# Mott–Hubbard gap of a donor band: critical density and the vanishing of $\varepsilon_2$

## Result

Donors of density $n$ sit on a simple cubic lattice. Each binds one electron in a hydrogenic 1s orbital of radius $a$. Write $x=1/(n^{1/3}a)$ for the donor spacing in units of $a$, and

$$E_a=\frac{e^2}{4\pi\epsilon_0\epsilon_r a},\qquad U=\tfrac58E_a,\qquad t(x)=E_a(1+x)e^{-x}.$$

$U$ is the repulsion of two electrons on one donor, and $t$ is the transfer integral between nearest neighbours. The lower and upper Hubbard bands have widths $B_1=B_2=B=12t$, and their centres lie $U$ apart. The gap and the activation energy of conduction without compensation are

$$\Delta=U-\tfrac12(B_1+B_2)=U-12t,\qquad \varepsilon_2=\tfrac12\Delta .$$

Both vanish at $B=U$, that is at

$$(1+x_c)e^{-x_c}=\tfrac{5}{96}.$$

The right side is 0.0521. The root is $x_c=$ 4.69, so that $n_c^{1/3}a=$ 0.213. Just below $n_c$ the activation energy closes linearly:

$$\varepsilon_2\simeq\frac{U\,x_c^2}{6(1+x_c)}\left(1-\frac{n}{n_c}\right).$$

Route A obtains this from real-space integrals, Bloch bands and Fermi statistics. Route B obtains it from Fourier integrals, closed walks on the lattice and a law of mass action.

## Model and conventions

Energies are counted from the level of a singly occupied, isolated donor. The Hamiltonian is

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+c^\dagger_{j\sigma}c_{i\sigma}\right)+U\sum_i n_{i\uparrow}n_{i\downarrow},$$

where $\langle ij\rangle$ runs once over each pair of nearest neighbours. The orbitals of the lattice model are taken as orthonormal.

The reference state has one electron on each donor, with all spins up. No Zeeman energy is counted. Two kinds of carrier can be added to this state:

- an extra electron of spin down, which makes one donor doubly occupied;
- a hole, which leaves one donor empty.

Carriers are treated as independent, and bound states of a hole with an extra electron are left out. There are no acceptors unless stated, so a neutral sample has as many holes as extra electrons. Let $p$ be the number of either kind per donor.

The conductivity is $p$ times a factor whose logarithm, multiplied by $k_BT$, tends to zero as $T\to0$. The activation energy is then

$$\varepsilon_2=-\lim_{T\to0}k_BT\ln p .$$

The transfer integral follows from the action of $H_1$, the Hamiltonian of one electron near two donors A and B. With $\psi_B$ an eigenfunction of donor B alone at energy $E_1$, $(H_1-E_1)\psi_B=V_A\psi_B$, where $V_A$ is the attraction of donor A. Hence

$$-t=\langle\psi_A|V_A|\psi_B\rangle .$$

The other donors are neutral and exert no potential in this model. Lengths in the integrals below are in units of $a$, so that $\psi=e^{-r}/\sqrt\pi$ and $V_A=-E_a/r_A$.

## Route A: real-space integrals and Bloch bands

### A1. Repulsion on one donor

The charge density of a 1s electron is $e^{-2r}/\pi$. A sphere of radius $r$ encloses part of this charge, and the shells outside contribute a constant potential. The sum is

$$\phi(r)=\frac1r\int_0^r4s^2e^{-2s}\,ds+\int_r^\infty4s\,e^{-2s}\,ds=\frac{1-(1+r)e^{-2r}}{r}.$$

The second electron has the same density, which gives

$$\frac{U}{E_a}=\int_0^\infty4r^2e^{-2r}\phi(r)\,dr=1-\frac38=\frac58 .$$

### A2. Transfer integral

Use the spheroidal coordinates $\xi=(r_A+r_B)/x$ and $\eta=(r_A-r_B)/x$. The volume element is $(x^3/8)(\xi^2-\eta^2)\,d\xi\,d\eta\,d\varphi$, and $r_A=x(\xi+\eta)/2$. One factor $\xi+\eta$ cancels:

$$\frac{t}{E_a}=\frac1\pi\int\frac{e^{-r_A-r_B}}{r_A}\,d^3r=\frac{x^2}{2}\int_1^\infty d\xi\int_{-1}^{1}d\eta\;(\xi-\eta)\,e^{-x\xi}.$$

The term odd in $\eta$ drops out. What remains is

$$\frac{t}{E_a}=x^2\int_1^\infty\xi e^{-x\xi}\,d\xi=(1+x)e^{-x}.$$

### A3. The two bands

In the reference state the spin-up band is full, so no spin-up electron can hop. The energy of this state is zero, because the energies of a full tight-binding band sum to zero.

An extra spin-down electron finds a spin-up electron on every donor. It pays $U$ wherever it sits and hops with amplitude $-t$. Its Bloch states have energy $U+\epsilon_{\mathbf k}$, where, with $k_j$ the phase advance per lattice step,

$$\epsilon_{\mathbf k}=-2t(\cos k_1+\cos k_2+\cos k_3),\qquad -6t\le\epsilon_{\mathbf k}\le6t .$$

Removing a spin-up electron from the state $\mathbf k$ costs $-\epsilon_{\mathbf k}$. The cheapest removal is from the top of the lower band and costs $-6t$. The cheapest addition costs $U-6t$. The gap is the sum of the two:

$$\Delta=(U-6t)+(-6t)=U-12t .$$

Each band has width $B=12t$, so this is $U-\frac12(B_1+B_2)$ with equal widths.

### A4. Chemical potential and activation energy

Let $f$ be the Fermi function and let $\langle\cdots\rangle$ be the average over $\mathbf k$. The numbers of holes and of extra electrons per donor are

$$p_h=\langle1-f(\epsilon_{\mathbf k})\rangle,\qquad p_e=\langle f(U+\epsilon_{\mathbf k})\rangle .$$

The distribution of $\epsilon_{\mathbf k}$ is even, since shifting every $k_j$ by $\pi$ reverses its sign. For $\mu=U/2$ one has $1-f(\epsilon)=f(U-\epsilon)$, and the two averages agree. Raising $\mu$ lowers $p_h$ and raises $p_e$, so there is no second solution. The chemical potential lies in the middle of the gap, and

$$p=\left\langle\frac{1}{e^{(U/2+\epsilon_{\mathbf k})/k_BT}+1}\right\rangle .$$

Take $U>12t$. Each term is at most $e^{-(U/2-6t)/k_BT}$, which bounds $p$ from above. For a lower bound, choose a small energy $\delta>0$ and let $w$ be the fraction of states with $\epsilon_{\mathbf k}<-6t+\delta$. Since $1/(e^y+1)\ge\frac12e^{-y}$ for $y\ge0$,

$$p\ge\tfrac12w\,e^{-(U/2-6t+\delta)/k_BT}.$$

The factor $w$ does not depend on temperature, and $\delta$ can be made as small as desired. The two bounds therefore give

$$\varepsilon_2=\tfrac12U-6t=\tfrac12\Delta .$$

For $U<12t$ the bands overlap, and $\mu=U/2$ lies inside both. Then $p$ stays finite as $T\to0$, and the activation energy is zero.

Compensation changes the factor one half. Let acceptors remove a small fraction $K$ of the electrons, and leave out the potential of the charged acceptors. As $T\to0$, $\mu$ then lies in the lower band, at a depth $\eta_K$ below its top. Upper-band electrons are activated with $\Delta+\eta_K$. This tends to the full gap as $K\to0$, provided the limit $T\to0$ is taken first.

### A5. Critical density and linear law

The gap closes at $12t=U$, or $(1+x)e^{-x}=5/96$. The left side has the derivative $-xe^{-x}$, falls from 1 to 0 for $x>0$, and so takes the value $5/96$ once.

Now expand about $x_c$. From $x\propto n^{-1/3}$ follows $dx/dn=-x/(3n)$, so that

$$\left.\frac{d\varepsilon_2}{dn}\right|_{n_c}=6E_ax_ce^{-x_c}\left(-\frac{x_c}{3n_c}\right)=-\frac{2E_ax_c^2e^{-x_c}}{n_c}.$$

Inserting $e^{-x_c}=5/[96(1+x_c)]$ and $E_a=8U/5$ gives

$$\left.\frac{d\varepsilon_2}{dn}\right|_{n_c}=-\frac{U}{n_c}\,\frac{x_c^2}{6(1+x_c)} .$$

The slope is finite and nonzero. The activation energy thus closes linearly in $n_c-n$, with the coefficient stated at the top.

## Route B: Fourier integrals and closed walks

This route starts from the same Hamiltonian. It uses neither Bloch states nor band edges.

### B1. Both integrals from one transform

The transform of the screened potential $e^{-\lambda r}/r$ is $4\pi/(q^2+\lambda^2)$. Applying $-d/d\lambda$ gives the transform of $e^{-\lambda r}$, which is $8\pi\lambda/(q^2+\lambda^2)^2$.

With $\lambda=2$, the density $e^{-2r}/\pi$ has the transform $\rho(q)=16/(q^2+4)^2$. The Coulomb interaction is $4\pi/q^2$ in Fourier space, and its $q^{-2}$ cancels the $q^2$ of the volume element:

$$\frac{U}{E_a}=\frac2\pi\int_0^\infty\rho(q)^2\,dq=\frac4\pi\int_0^\infty\frac{dy}{(1+y^2)^4}=\frac4\pi\cdot\frac{5\pi}{32}=\frac58 .$$

The substitution was $q=2y$.

The transfer integral is a convolution of $e^{-r}/r$ with $e^{-r}$, divided by $\pi$. In Fourier space the two factors multiply:

$$\frac{t}{E_a}=32\pi\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot\mathbf x}}{(q^2+1)^3},\qquad |\mathbf x|=x .$$

To evaluate it, start from the inverse transform of $1/(q^2+\lambda^2)$, which is $e^{-\lambda x}/(4\pi x)$. Applying $-(1/2\lambda)\,d/d\lambda$ twice turns $1/(q^2+\lambda^2)$ into $2/(q^2+\lambda^2)^3$. Therefore

$$\int\frac{d^3q}{(2\pi)^3}\,\frac{e^{i\mathbf q\cdot\mathbf x}}{(q^2+\lambda^2)^3}=\frac{(1+\lambda x)e^{-\lambda x}}{32\pi\lambda^3}.$$

Setting $\lambda=1$ gives $t=E_a(1+x)e^{-x}$.

### B2. Partition function of one carrier

Let $A$ be the matrix with entry 1 for nearest neighbours and 0 otherwise. For an extra electron the one-carrier Hamiltonian is $U-tA$. For a hole it is $+tA$, because moving the hole one way means moving an electron the other way past the exchange sign of the fermions.

Put $z=t/k_BT$. The partition function per donor is the diagonal element of an exponential:

$$g(z)=\left[e^{zA}\right]_{ii}=\sum_m\frac{z^m}{m!}W_m ,$$

where $W_m$ counts the walks of $m$ steps that return to their start. A closed walk on the simple cubic lattice has an even number of steps, so the sign of $tA$ does not matter. Electron and hole share the same $g$, apart from the factor $e^{-U/k_BT}$ of the electron.

Steps along the three axes commute, so the exponential factorises and $g=S^3$. Along one axis, a closed walk of $2j$ steps has $j$ steps each way. There are $\binom{2j}{j}$ such walks, and

$$S(z)=\sum_{j=0}^\infty\binom{2j}{j}\frac{z^{2j}}{(2j)!}=\sum_{j=0}^\infty\left(\frac{z^j}{j!}\right)^2 .$$

This is the modified Bessel function $I_0(2z)$.

### B3. Law of mass action

For dilute carriers the Boltzmann weights are

$$p_e=e^{(\mu-U)/k_BT}S^3,\qquad p_h=e^{-\mu/k_BT}S^3 .$$

Their product does not contain $\mu$. Neutrality sets $p_e=p_h=p$, and the square root of the product is

$$p=e^{-U/2k_BT}\,S(t/k_BT)^3 .$$

The one half in $\varepsilon_2$ appears here as the square root in a law of mass action: one excitation of energy $\Delta$ makes two carriers.

### B4. Growth of the number of walks

The low-temperature limit requires $S$ at large $z$. Two bounds suffice.

- The terms $z^j/j!$ are positive, so the sum of their squares is at most the square of their sum. Thus $S\le e^{2z}$.
- The central binomial coefficient is the largest of $2j+1$ coefficients that add up to $4^j$. Thus $\binom{2j}{j}\ge4^j/(2j+1)$, and summation gives $S\ge\sinh(2z)/(2z)$.

Both bounds give $\ln S/z\to2$. With $z=t/k_BT$ this means $k_BT\ln S\to2t$, and

$$\varepsilon_2=\tfrac12U-3\cdot2t=\tfrac12(U-12t).$$

The $12$ is now twice the six directions in which a carrier can step. If $12t>U$, the formula for $p$ grows without bound as $T\to0$, which contradicts dilute carriers. The dilute description of the insulator therefore ends at $12t=U$.

### B5. Critical density and linear law

Write the closing condition as $e^x=96(1+x)/5$ and take logarithms:

$$x=\ln\frac{96(1+x)}{5}.$$

The right side has the slope $1/(1+x)$, which is below one for $x>0$. Iterating from $x=5$ gives 4.7467, 4.7035, 4.6960 and converges to $x_c=$ 4.6944.

For the linear law, take the logarithmic derivative of $t$:

$$s=\frac{d\ln t}{d\ln n}=\left(-\frac{x}{1+x}\right)x\left(-\frac13\right)=\frac{x^2}{3(1+x)} .$$

Near $n_c$, $12t\simeq U[1+s_c(n/n_c-1)]$, where $s_c$ is $s$ at $x_c$. Then $\varepsilon_2\simeq\frac12Us_c(1-n/n_c)$, which is the law of Route A.

### B6. Slope at finite temperature

For dilute carriers, the formula of B3 also gives the local slope of an Arrhenius plot of $p$:

$$-\frac{d\ln p}{d(1/k_BT)}=\frac U2-3t\,\frac{S'(z)}{S(z)} .$$

With $b_j=z^j/j!$, differentiation gives $S'=2\sum_jb_jb_{j+1}$. Since $2b_jb_{j+1}\le b_j^2+b_{j+1}^2$, it follows that $S'<2S$. For $U>12t$, the slope given by this dilute-carrier formula is therefore larger than $\varepsilon_2$.

## Numbers for a Ge:Sb model

Sb donors in Ge are represented by the isotropic hydrogenic lattice model. The dielectric constant is the compiled value for Ge, 16.2 (300 K, Ioffe Institute), used here as a constant of the model. The orbital radius is an assumed parameter, $a=$ 4 nm. The results below belong to this model.

The energy scale is $E_a=$ 22.2 meV, and the repulsion is $U=$ 13.9 meV. The critical density is $n_c=$ 1.51 × 10¹⁷ cm⁻³. The table compares $\varepsilon_2=\frac12(U-12t)$ with the linear law.

| $n$ (cm⁻³) | $x$ | $B$ (meV) | $\varepsilon_2$ (meV) | linear law (meV) |
|---|---|---|---|---|
| 6 × 10¹⁶ | 6.39 | 3.32 | 5.28 | 5.40 |
| 10¹⁷ | 5.39 | 7.80 | 3.04 | 3.03 |
| 1.4 × 10¹⁷ | 4.81 | 12.6 | 0.657 | 0.655 |

At 4 K and the density of the middle row, the formula of B3 gives $p=$ 1.43 × 10⁻⁶ carriers of each kind per donor. The local slope of B6 is 3.61 meV, above the limiting value in the table.

Since $x_c$ is a pure number, $n_c$ scales as $a^{-3}$. A relative change of the assumed radius by a small amount changes $n_c$ by three times that amount, with the opposite sign.

The plot below shows $\varepsilon_2$ and the linear law against the donor density, for $a=$ 4 nm and $\epsilon_r=$ 16.2, with both set to zero above $n_c$. The two curves nearly coincide over a wide range below $n_c$ and reach zero there with the same slope. At low density the linear law lies too high, while $\varepsilon_2$ levels off towards $U/2=$ 6.94 meV.

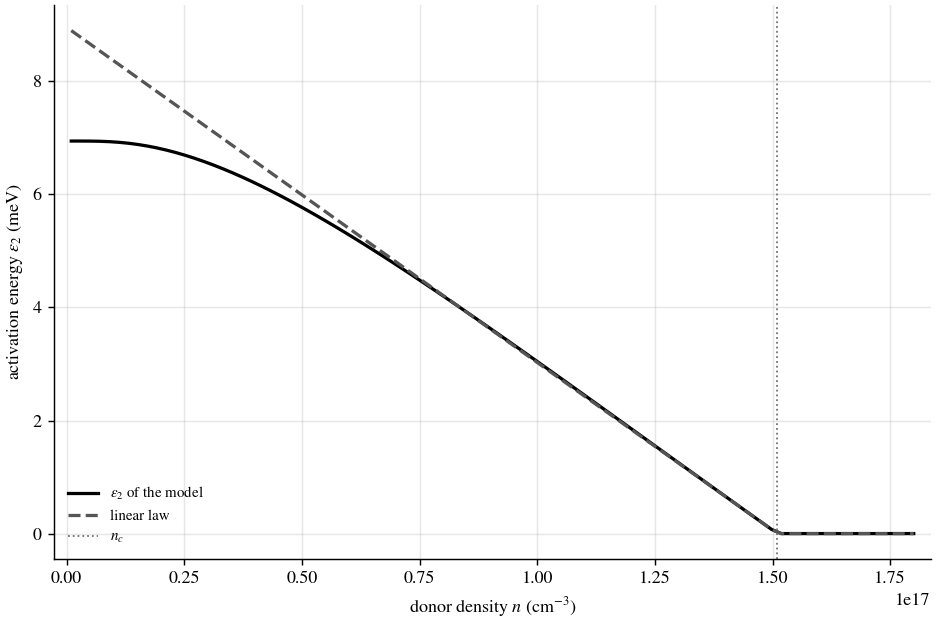

## What each route assumes

**Both routes** share these premises:

- The donors form a simple cubic lattice, with transfer between nearest neighbours.
- The 1s orbital keeps its shape when a second electron is added. This fixes $U=\frac58E_a$ and gives both bands the same $t$.
- Orbitals are orthonormal in the lattice model, and Coulomb forces between different donors are left out.
- The spins are aligned. This lets both carriers hop with the full amplitude $t$ and makes the widths $12t$.
- Carriers are independent, the sample is uncompensated, and the prefactor of the conductivity has no activation energy of its own.

**Route A** labels the carriers by $\mathbf k$, which the translational symmetry of the shared lattice allows. It uses Fermi statistics, so within the independent-carrier model it covers overlapping bands as well as the insulator.

**Route B** also assumes carriers dilute enough for Boltzmann weights, so it approaches $n_c$ from the insulating side. It needs the number of closed walks and the fact that they have even length. In return it gives $p$ at finite temperature in closed form.

The linear law needs one further property, which both routes derive: $12t-U$ passes through zero with a nonzero slope in $n$.